# Corner delay and k-sigma delay: where the pessimism factor belongs

## Setting and conventions

The delay of a model wire is linear in $n$ independent Gaussian deviations $x_i$ from nominal, with zero mean and standard deviations $s_i$:

$$D = D_0 + \sum_{i=1}^{n} a_i x_i .$$

The switching pattern of the neighbouring wires is fixed, so coupling adds no further random term. Write $b_i = |a_i| s_i$ for the contributions, at least one of them nonzero, and take $k>0$. Two slow-side delays are compared:

- **Corner delay** $D_c$: every parameter sits at its adverse $k$-sigma value.
- **k-sigma delay** $D_k = D_0 + k\sigma_D$, where $\sigma_D$ is the standard deviation of $D$.

The example has $k =$ 3, an assumed nominal delay $D_0 =$ 100 ps and three parameters. All sensitivities and standard deviations in the table are assumed.

| Parameter | $a_i$ | $s_i$ | $b_i$ |
|---|---|---|---|
| line width | −5 ps/nm | 1 nm | 5 ps |
| line thickness | −2.5 ps/nm | 0.2 nm | 0.500 ps |
| relative permittivity | 30 ps | 0.02 | 0.600 ps |

Width dominates: it supplies 97.6 % of the delay variance.

## Wrong attempt

**This attempt is wrong, and so is its answer.** It seeks $D_k$ from the corner delay.

1. The adverse corner gives $D_c = D_0 + k\sum_i b_i =$ 118 ps.
2. The pessimism factor is
$$P = \frac{\sum_i b_i}{\sqrt{\sum_i b_i^2}},$$
which is 1.205 here.
3. The corner is too slow by this factor, so $D_k = D_c/P$.
4. Wrong answer: $D_k =$ 98.1 ps.

## The symptom

The answer lies below the nominal delay of 100 ps. A slow-side limit with $k>0$ must lie above nominal, because $k\sigma_D>0$.

A second check needs no numbers. Multiply every $s_i$ by $\lambda$ and let $\lambda \to 0$. The factor $P$ does not change, since $\lambda$ cancels between numerator and denominator. The attempt therefore tends to $D_0/P$, whereas a wire without variation has delay $D_0$. The two disagree whenever $P \neq 1$.

## The faulty line

Line 3 is at fault. $P$ is a ratio of shifts from nominal,

$$P = \frac{D_c - D_0}{D_k - D_0},$$

and not the ratio $D_c/D_k$. Dividing the whole of $D_c$ by $P$ also divides $D_0$, which contains no variation.

## Mended derivation

**Corner shift.** The adverse value of $x_i$ is $+k s_i$ for $a_i>0$ and $-k s_i$ for $a_i<0$. Each term then adds $k b_i$, so

$$D_c - D_0 = k\sum_i b_i .$$

**k-sigma shift.** Variances of independent terms add, so $\sigma_D^2 = \sum_i a_i^2 s_i^2 = \sum_i b_i^2$ and

$$D_k - D_0 = k\sqrt{\sum_i b_i^2} .$$

The quotient of the two shifts is $P$.

**Bounds.** Since all $b_i \ge 0$,

$$\Big(\sum_i b_i\Big)^2 - \sum_i b_i^2 = 2\sum_{i<j} b_i b_j \ge 0,$$

$$n\sum_i b_i^2 - \Big(\sum_i b_i\Big)^2 = \sum_{i<j}(b_i-b_j)^2 \ge 0 .$$

Hence

$$1 \le P \le \sqrt{n}.$$

The lower bound is reached when a single $b_i$ is nonzero, the upper one when all $b_i$ are equal.

**Correct use.** Divide the shift, then add the nominal delay:

$$D_k = D_0 + \frac{D_c - D_0}{P} .$$

For the model wire the corner shift of 18.3 ps becomes 15.2 ps, and $D_k =$ 115.2 ps.

## Size of the error

Subtracting the correct delay from the wrong one gives

$$E = \frac{D_c}{P} - D_k = -D_0\left(1-\frac{1}{P}\right).$$

The shift cancels, so $E$ does not depend on $k$ at fixed $P$. Here $E =$ −17.0 ps, larger in magnitude than the 3.12 ps of corner pessimism that was to be removed.

Delay is plotted against $k$ for the model wire, with $D_0 =$ 100 ps and the contributions $b_i$ of the table held fixed. The corner and k-sigma delays both start from $D_0$ at $k=0$, whereas the wrong result $D_c/P$ starts below it and runs parallel to $D_k$, too low by the same 17.0 ps throughout. It rises above the nominal delay only beyond $k =$ 3.37, so for larger $k$ the symptom disappears but the error remains.

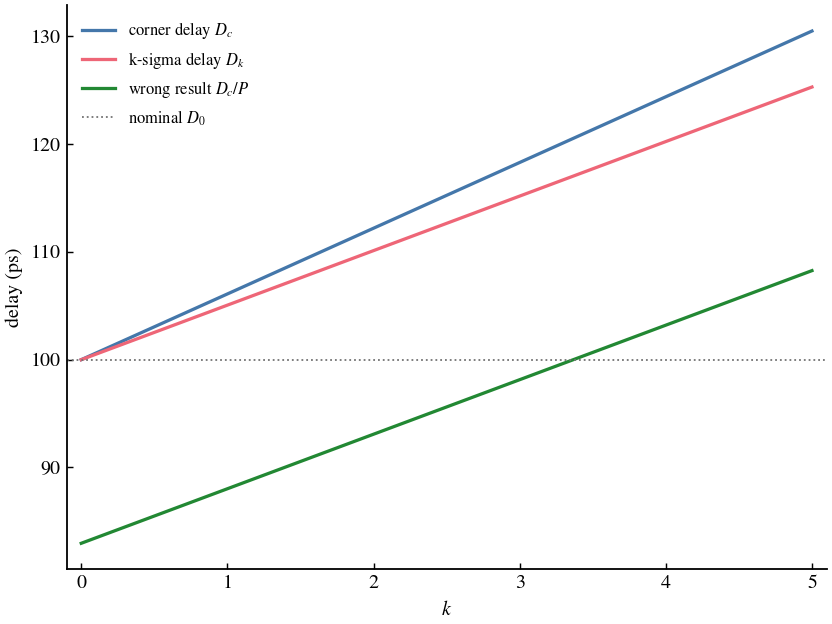

The linear Gaussian model also gives the share of wires slower than each limit: 64.3 % for the wrong one and 0.135 % for the correct one.

**Towards width alone.** Let $\rho$ be the sum of the other contributions divided by the width contribution $b_w$, and $q$ the sum of their squares divided by $b_w^2$. Then

$$P = \frac{1+\rho}{\sqrt{1+q}} .$$

If the other contributions shrink in fixed proportion, $q$ scales as $\rho^2$, and to first order in $\rho$

$$E \approx -D_0\,\rho .$$

With width as the sole varying parameter, $\rho=0$, $P=1$ and $E=0$: corner and k-sigma delays coincide, and the slip leaves no trace. A test case with width variation alone therefore cannot reveal it; a second nonzero contribution makes $P>1$ and exposes it.